# Systematic sub-pixel error of parabolic correlation peaks

A three-point parabola fitted to a sinusoidal correlation peak misplaces it by an amount that depends on where the peak lies between two pixels. The problems below derive this bias, find its largest value, remove it, and convert it into an overlay error for a moiré target.

**Conventions.**

- The coordinate $x$ runs along a camera row and is measured in the target plane. Displacements towards $+x$ are positive.
- The pixel pitch is $p$ and the fringe period is $P$. Each pixel delivers the signal at its centre, without noise.
- Two abbreviations are used throughout: $k=2\pi/P$ and $a=kp/2=\pi p/P$.
- Bias means estimated position minus true position.

## Problem 1: From two fringes to a sinusoidal correlation

A reference fringe and a displaced fringe are sampled at $x=np$:

$$f_n=f_0+f_1\cos(knp-\varphi),\qquad g_n=g_0+g_1\cos\big(k(np-D)-\varphi\big),$$

with $f_1,g_1>0$ and a common phase $\varphi$. One period holds a whole number $N\ge 3$ of pixels, so $P=Np$. Find the correlation

$$C_m=\sum_{n=0}^{N-1} f_n\,g_{n+m}$$

and show which sample is the highest.

**Solution.** Multiplying out gives four kinds of term. The constant term contributes $Nf_0g_0$. The two terms with a single cosine sum to zero, because the $N$ phases $2\pi n/N$ are spread evenly over a full turn. The product of the cosines is

$$\tfrac12 f_1g_1\Big[\cos\big(k(mp-D)\big)+\cos\big(k(2np+mp-D)-2\varphi\big)\Big].$$

The second cosine advances by $4\pi/N$ per pixel. Its sum over $n$ vanishes unless $N$ divides 2, which $N\ge3$ excludes. The first cosine does not depend on $n$. Therefore

$$C_m=Nf_0g_0+\tfrac12Nf_1g_1\cos\big(k(mp-D)\big).$$

The correlation is a sinusoid of period $P$ with a peak at lag $D$. The phase $\varphi$ of the fringes relative to the pixels has dropped out.

Now write $D=m_0p+d$ with an integer $m_0$ and $|d|\le p/2$. Counting lags from $m_0$, with $j=m-m_0$, gives

$$C(jp)=A+B\cos\big(k(jp-d)\big),\qquad B>0.$$

The peak is at most $p/2$ away from sample $j=0$. Any other sample in the period is at least $p$ away from sample 0, measured around the period, and so at least $p/2$ away from the peak. Since the cosine falls with distance up to $P/2$, sample 0 is the highest. At $d=\pm p/2$ it shares this rank with one neighbour, and either may serve as the centre.

The remaining task is to find $d$. The displacement $D$ itself is determined up to whole periods $P$.

## Problem 2: The vertex of a three-point parabola

Let $C_-$, $C_0$ and $C_+$ be the samples at $-p$, $0$ and $p$. Find the vertex $\delta$ of the parabola through them. Show that it is a maximum within half a pixel of the centre when $C_0$ is at least as large as both neighbours and the three values are not all equal.

**Solution.** Write the parabola as $q(x)=C_0+\beta x+\gamma x^2$. The conditions $q(\pm p)=C_\pm$ give, by subtraction and addition,

$$\beta=\frac{C_+-C_-}{2p},\qquad \gamma=\frac{C_++C_--2C_0}{2p^2}.$$

The slope $\beta+2\gamma x$ vanishes at $x=-\beta/(2\gamma)$, so

$$\delta=\frac{p}{2}\,\frac{C_--C_+}{C_--2C_0+C_+}.$$

For the second part, set $r=C_0-C_-\ge0$ and $s=C_0-C_+\ge0$, with $r+s>0$. Then $\gamma=-(r+s)/(2p^2)<0$, which makes the vertex a maximum. In the same variables

$$\delta=\frac p2\,\frac{r-s}{r+s},$$

and $|r-s|\le r+s$ gives $|\delta|\le p/2$.

Adding a constant to all three samples, or multiplying them by a common positive factor, leaves $\delta$ unchanged. The background $A$ and the amplitude $B$ of the correlation therefore cannot affect the estimate.

## Problem 3: The parabola applied to a sinusoid

Insert $C(x)=A+B\cos(k(x-d))$ into the vertex formula, for $B>0$, $P>2p$ and $|d|\le p/2$.

**Solution.** The samples are

$$C_\pm=A+B\cos(kp\mp kd),\qquad C_0=A+B\cos(kd).$$

The sum and difference formulas for the cosine give

$$C_--C_+=-2B\sin(kp)\sin(kd),$$

$$C_--2C_0+C_+=-2B\,(1-\cos kp)\cos(kd).$$

In the ratio, $-2B$ cancels:

$$\delta=\frac p2\,\frac{\sin kp}{1-\cos kp}\,\tan(kd).$$

With $kp=2a$, the half-angle formulas $\sin 2a=2\sin a\cos a$ and $1-\cos2a=2\sin^2a$ turn the fraction into $1/\tan a$. The result is

$$\boxed{\;\delta=\frac{p\,\tan(2\pi d/P)}{2\tan(\pi p/P)}\;}$$

The condition $P>2p$ means $a<\pi/2$. Because $|kd|\le a$, both tangents are finite, and the denominator is positive.

## Problem 4: Zeros and sign of the bias

Let $b(d)=\delta(d)-d$. Find its zeros for $|d|\le p/2$ and its sign between them.

**Solution.** The tangent is odd, so $b(-d)=-b(d)$ and $b(0)=0$. At $d=p/2$ the argument $kd$ equals $a$. The two tangents cancel, $\delta=p/2$, and $b(p/2)=0$. By symmetry $b(-p/2)=0$ as well.

Both kinds of zero follow from the symmetry of the samples. At $d=0$ the neighbours are equal, and the parabola is centred on sample 0. At $d=p/2$ the samples $C_0$ and $C_+$ are equal, and the parabola is centred midway between them.

The second derivative settles the rest:

$$b''(d)=\frac{p\,k^2}{\tan a}\,\frac{\tan(kd)}{\cos^2(kd)}.$$

It is positive for $0<d<p/2$, so $b$ is strictly convex there. A strictly convex function that vanishes at both ends of an interval is negative inside it. Hence $b<0$ for $0<d<p/2$ and $b>0$ for $-p/2<d<0$. The parabola pulls the peak towards the centre of the nearest pixel, and the bias has no further zeros.

Sampling at 4, 6 and 10 pixels per period is compared in the plot of the bias $b/p$ against the true offset $d/p$ across one pixel. All three curves pass through zero at the pixel centre and at both edges, with the same signs in between. The more pixels a period holds, the smaller the bias at any offset between these zeros.

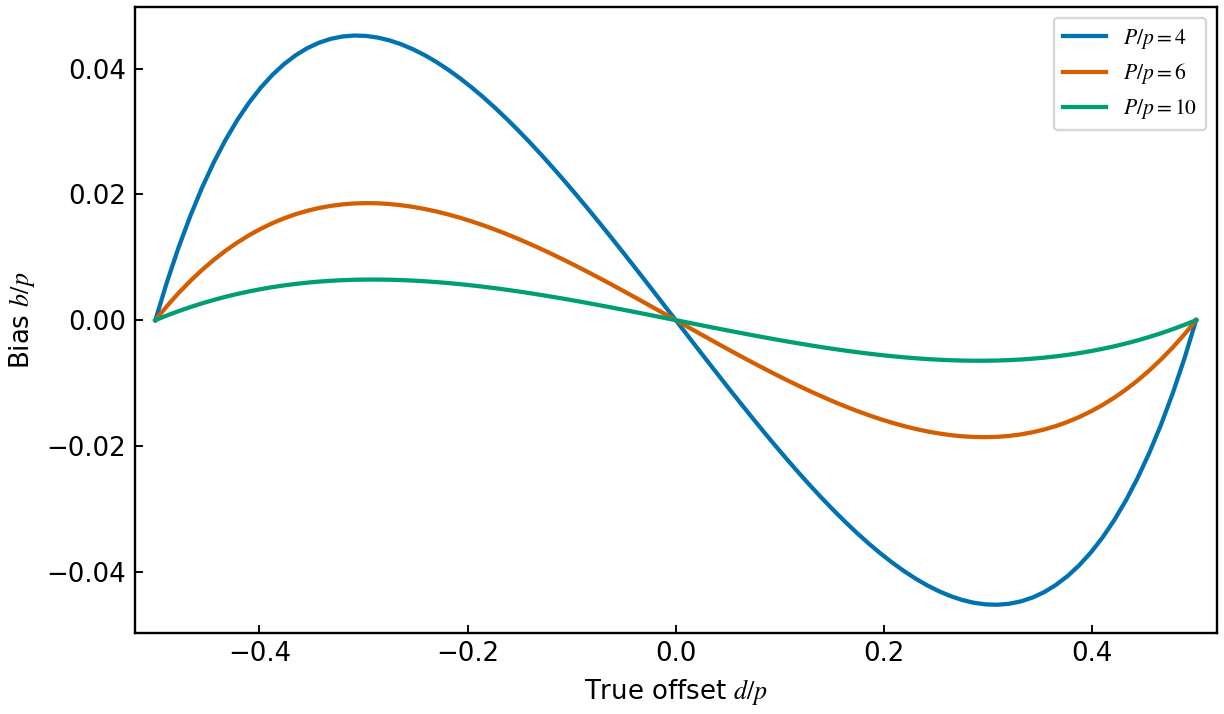

Because $b$ is odd, its mean over offsets spread evenly across one pixel is zero. At a fixed offset, repeating the noise-free measurement reproduces the same bias.

## Problem 5: The largest bias

Find the offset at which $|b|$ is largest, the largest value itself, and its leading form for many pixels per period.

**Solution.** By symmetry it is enough to treat $0<d<p/2$. Using $pk/2=a$,

$$b'(d)=\frac{a}{\tan a}\,\frac1{\cos^2(kd)}-1 .$$

Setting this to zero gives $\cos^2(kd_*)=a/\tan a$. The right side lies between 0 and 1, since $\tan a>a$ for $0<a<\pi/2$. With $1/\cos^2=1+\tan^2$ the condition becomes

$$\tan(kd_*)=t,\qquad t=\sqrt{\frac{\tan a}{a}-1},\qquad d_*=\frac{p}{2a}\arctan t .$$

Convexity makes this the single minimum of $b$ in the interval. The largest bias is

$$b_{\max}=|b(d_*)|=\frac p2\left[\frac{\arctan t}{a}-\frac{t}{\tan a}\right].$$

For small $a$, measure the offset in half pixels, $v=2d/p$, so that $kd=av$ and

$$\frac bp=\frac12\left[\frac{\tan(av)}{\tan a}-v\right].$$

With $\tan y=y+y^3/3+\dots$ in numerator and denominator,

$$\frac{b}{p}=-\frac{a^2}{6}\,v\,(1-v^2)+O(a^4),$$

uniformly for $0\le v\le1$. The product $v(1-v^2)$ peaks at $v=1/\sqrt3$ with the value $2/(3\sqrt3)$. To leading order

$$d_*\approx\frac{p}{2\sqrt3},\qquad b_{\max}\approx\frac{a^2p}{9\sqrt3}=\frac{\pi^2}{9\sqrt3}\,\frac{p^3}{P^2}.$$

In units of the pixel the leading term falls as the inverse square of the number of pixels per period. The table compares it with the full expression.

| Pixels per period | $b_{\max}/p$, full | $b_{\max}/p$, leading term |
|---|---|---|
| 4 | 0.04527 | 0.03957 |
| 10 | 0.006459 | 0.006331 |
| 40 | 3.962 × 10⁻⁴ | 3.957 × 10⁻⁴ |

## Problem 6: Removing the bias

The ratio $p/P$ is known. Recover the true offset $d$ from the parabola's estimate, and then directly from the three samples.

**Solution.** The result of Problem 3 gives $\tan(kd)=(2\delta/p)\tan a$. Because $|kd|\le a<\pi/2$, the principal branch of the arctangent is the right one:

$$d=\frac{P}{2\pi}\arctan\!\left(\frac{2\delta}{p}\tan\frac{\pi p}{P}\right).$$

Problem 2 supplies $2\delta/p$ in terms of the samples, so that

$$d=\frac{P}{2\pi}\arctan\!\left(\tan\frac{\pi p}{P}\;\frac{C_--C_+}{C_--2C_0+C_+}\right).$$

For a noise-free sinusoid this estimator has no bias. It uses the same three samples as the parabola and needs one additional number, $p/P$.

## Problem 7: From fringe displacement to overlay

In a model moiré target, an upper grating of period $\Lambda_1$ is displaced by the overlay $\varepsilon$ over a fixed lower grating of period $\Lambda_2>\Lambda_1$. The signal before imaging is proportional to

$$\big[1+c_1\cos\big(2\pi(x-\varepsilon)/\Lambda_1\big)\big]\big[1+c_2\cos(2\pi x/\Lambda_2)\big],\qquad c_1,c_2>0.$$

The imaging optics transmit the constant and the difference frequency and block the two grating frequencies and their sum. Find the fringe period, the fringe displacement, and the overlay error caused by a bias $b$.

**Solution.** The product of the two cosines contains the difference term

$$\frac{c_1c_2}{2}\cos\!\left[2\pi x\left(\frac1{\Lambda_1}-\frac1{\Lambda_2}\right)-\frac{2\pi\varepsilon}{\Lambda_1}\right].$$

Comparison with $\cos(2\pi(x-D)/P)$ gives

$$P=\frac{\Lambda_1\Lambda_2}{\Lambda_2-\Lambda_1},\qquad D=\frac{P}{\Lambda_1}\,\varepsilon=M\varepsilon,\qquad M=\frac{\Lambda_2}{\Lambda_2-\Lambda_1}.$$

The fringe moves $M$ times as far as the grating. An estimated fringe displacement is divided by $M$ to obtain the overlay, and its bias is divided by $M$ too. With $P=Np$ and $P/M=\Lambda_1$, one pixel of fringe displacement corresponds to an overlay of $p/M=\Lambda_1/N$. The overlay error is therefore

$$\Delta\varepsilon=\frac bM=\frac{\Lambda_1}{N}\,\frac bp .$$

Combined with the leading term of Problem 5, its largest magnitude is

$$|\Delta\varepsilon|_{\max}\approx\frac{\pi^2}{9\sqrt3}\,\frac{\Lambda_1}{N^3}.$$

At fixed $\Lambda_1$, doubling the number of pixels per period reduces this term by a factor of 8. A factor of 2 comes from the smaller overlay per pixel, $\Lambda_1/N$, and a factor of 4 from the smaller bias in units of the pixel, $b/p$.

## Problem 8: A moiré fringe at 40 pixels per period

The target of Problem 7 has $\Lambda_1=$ 950 nm and $\Lambda_2=$ 1000 nm, and its fringe is sampled at 40 pixels per period. The reference is an equal fringe with $\varepsilon=0$ on the same pixel grid, and the correlation sum covers one period. In the notation of Problem 1, both fringes have the assumed contrast $f_1/f_0=g_1/g_0=$ 0.2 and the assumed phase $\varphi=$ 0.7.

1. Find the bias across a pixel and the largest overlay error.
2. The true overlay is 28 nm. What does the parabola report, and what does the arctangent formula report?

**Solution, part 1.** The fringe period is 19 µm, the pixel pitch in the target plane is 475 nm, and the magnification is $M=$ 20. One pixel of fringe displacement stands for 23.75 nm of overlay. The boxed result of Problem 3 gives:

| True offset $d/p$ | Bias $b/p$ | Overlay error in nm |
|---|---|---|
| 0 | 0 | 0 |
| 1/8 | −2.41 × 10⁻⁴ | −0.00573 |
| 1/4 | −3.86 × 10⁻⁴ | −0.00917 |
| 3/8 | −3.38 × 10⁻⁴ | −0.00803 |
| 1/2 | 0 | 0 |

For negative offsets the signs reverse. The bias is largest at $|d|/p=$ 0.289, where its magnitude is 3.96 × 10⁻⁴ pixel. In overlay this is 0.00941 nm. As $\varepsilon$ grows, the error repeats each time the fringe advances by one pixel, that is, every 23.75 nm of overlay.

**Solution, part 2.** The fringe displacement is $D=M\varepsilon=$ 560 nm, or 1.1789 pixels. The highest correlation sample is at lag $m_0=1$, and the remaining offset is $d/p=$ 0.17895. The parabola returns $\delta/p=$ 0.17863, which is closer to the pixel centre, as Problem 4 requires. The reported overlay is

$$\hat\varepsilon=\frac{\Lambda_1}{N}\left(1+\frac{\delta}{p}\right),$$

which equals 27.992 nm. The error is −0.00762 nm, smaller in magnitude than the maximum found in part 1.

Applied to the same three correlation samples, the arctangent formula of Problem 6 returns $d/p=$ 0.17895 and an overlay of 28.000 nm. The systematic error is removed without adding pixels.